# Marcus drift along a molecular stack: a wrong attempt, mended

**Beside the premises.** Independent holes hop between nearest neighbours on a uniform chain of spacing $a$. In a field $F$ along the chain, a forward hop lowers the energy by $w=eFa$. Each molecule has one classical harmonic coordinate of stiffness $K$, with its minimum at $0$ when neutral and at $d$ when charged; its relaxation energy is $E_r=Kd^2/2$. The surroundings are rigid. Hops follow the golden rule with constant transfer integral $J$, and the coordinates thermalise between hops.

**Beside the attempt (wrong).** The forward and backward Marcus rates for reorganisation energy $\Lambda$ are

$$k_\pm(\Lambda)=\frac{2\pi J^2}{\hbar\sqrt{4\pi\Lambda k_BT}}\exp\left[-\frac{(\Lambda\mp w)^2}{4\Lambda k_BT}\right].$$

"The hole deforms the molecule it lands on, so $\Lambda=E_r$." This gives

$$v_{\rm wrong}=a\,[k_+(E_r)-k_-(E_r)].$$

For a model stack standing in for pentacene at 300 K, assume $a$ = 0.5 nm, $J$ = 5 meV and $E_r$ = 50 meV; all numbers below are the model's. The wrong low-field mobility is 0.112 cm²/(V s).

**Beside the symptom.** Detailed balance, $k_+/k_-=e^{w/k_BT}$, holds for any $\Lambda$ and cannot expose the slip. The barrier does. With donor coordinate $x_1$ and acceptor coordinate $x_2$, the energies before and after a forward hop are

$$U_i=\tfrac K2\left[(x_1-d)^2+x_2^2\right],\qquad U_f=\tfrac K2\left[x_1^2+(x_2-d)^2\right]-w.$$

Transfer requires $U_i=U_f$, which at zero field means $x_1=x_2=x$. There

$$U_i=K(x-d/2)^2+E_r/2\ge E_r/2.$$

The attempt's barrier is $E_r/4$ = 12.5 meV, yet no crossing lies below 25 meV.

**Beside the faulty line.** It is $\Lambda=E_r$. A hop at the initial equilibrium geometry leaves two molecules strained: the new cation has the neutral shape, and the new neutral molecule has the cation shape. Each releases $E_r$ on relaxing, so the full reorganisation energy is

$$\lambda=2E_r=Kd^2.$$

**Beside the mended derivation.** The gap $X=U_f-U_i=Kd(x_1-x_2)-w$ is linear in two independent Gaussian coordinates, with means $d$ and $0$ and variance $k_BT/K$ each. Thus $X$ is Gaussian, with mean $\lambda-w$ and variance $2\lambda k_BT$. The golden rule multiplies its probability density at $X=0$ by $2\pi J^2/\hbar$, giving $k_+(\lambda)$; reversing $w$ gives $k_-(\lambda)$. Expanding the square,

$$k_\pm=k_0\,e^{-w^2/4\lambda k_BT}\,e^{\pm w/2k_BT},\qquad k_0=\frac{2\pi J^2\,e^{-\lambda/4k_BT}}{\hbar\sqrt{4\pi\lambda k_BT}},$$

where $k_0$ is the zero-field rate to one neighbour. The mean displacement per unit time, $a(k_+-k_-)$, is

$$\boxed{v=2ak_0\exp\left[-\frac{(eFa)^2}{4\lambda k_BT}\right]\sinh\frac{eFa}{2k_BT}}$$

and the low-field mobility is

$$\mu=\lim_{F\to0}\frac vF=\frac{ea^2k_0}{k_BT}.$$

The model has $\lambda$ = 100 meV, $k_0$ = 5.03 × 10¹¹ s⁻¹ and $\mu$ = 0.0487 cm²/(V s).

**Beside the size of the error.** Halving $\lambda$ changes the prefactor, the barrier and the Gaussian field factor, while the sinh cancels in the ratio:

$$\frac{v_{\rm wrong}}{v}=\sqrt2\,\exp\left[\frac{\lambda^2-2w^2}{8\lambda k_BT}\right].$$

The low-field mobility is therefore too large by a factor of 2.29. The ratio falls with increasing field:

| $F$ (V/nm) | $v_{\rm wrong}$ (m/s) | $v$ (m/s) | Ratio |
|---|---|---|---|
| 0.01 | 111 | 48.6 | 2.29 |
| 0.1 | 801 | 445 | 1.80 |
| 0.25 | 313 | 618 | 0.506 |

It passes through 1 at $w^2=\lambda^2/2+2\lambda k_BT\ln2$, here at $F$ = 0.185 V/nm. At higher fields the slip underestimates the velocity.

The field $F$ runs along the horizontal axis of the plot, which compares $v$ with $v_{\rm wrong}$ at $T$ = 300 K, $a$ = 0.5 nm, $J$ = 5 meV and $E_r$ = 50 meV. Each velocity peaks a little beyond $w=\Lambda$, where its forward barrier vanishes, and then falls as the barrier returns. The wrong curve rises more steeply but turns over too early, and it crosses the mended one at 0.185 V/nm, while $v$ is still rising.

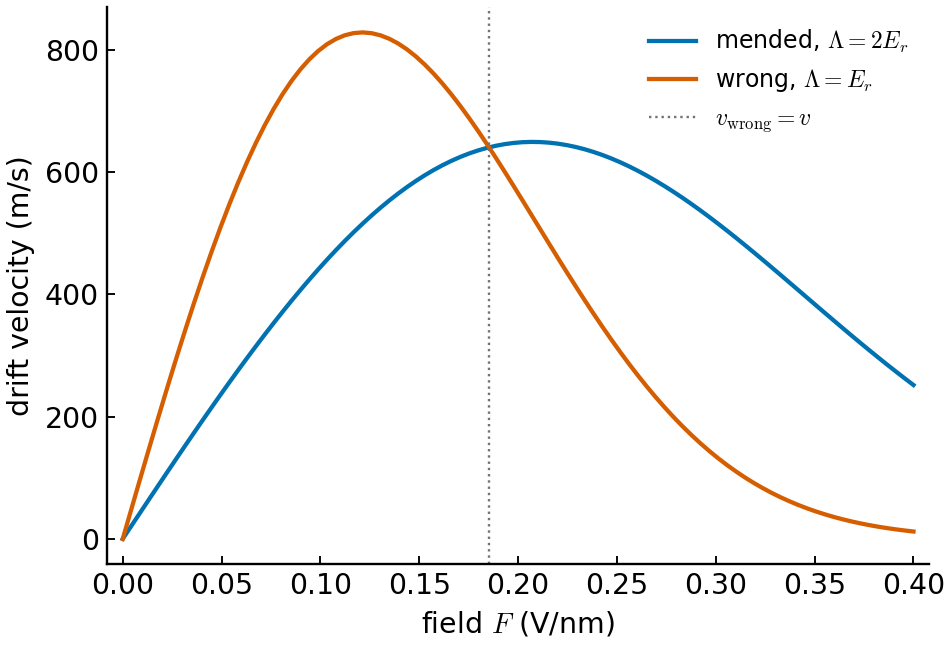

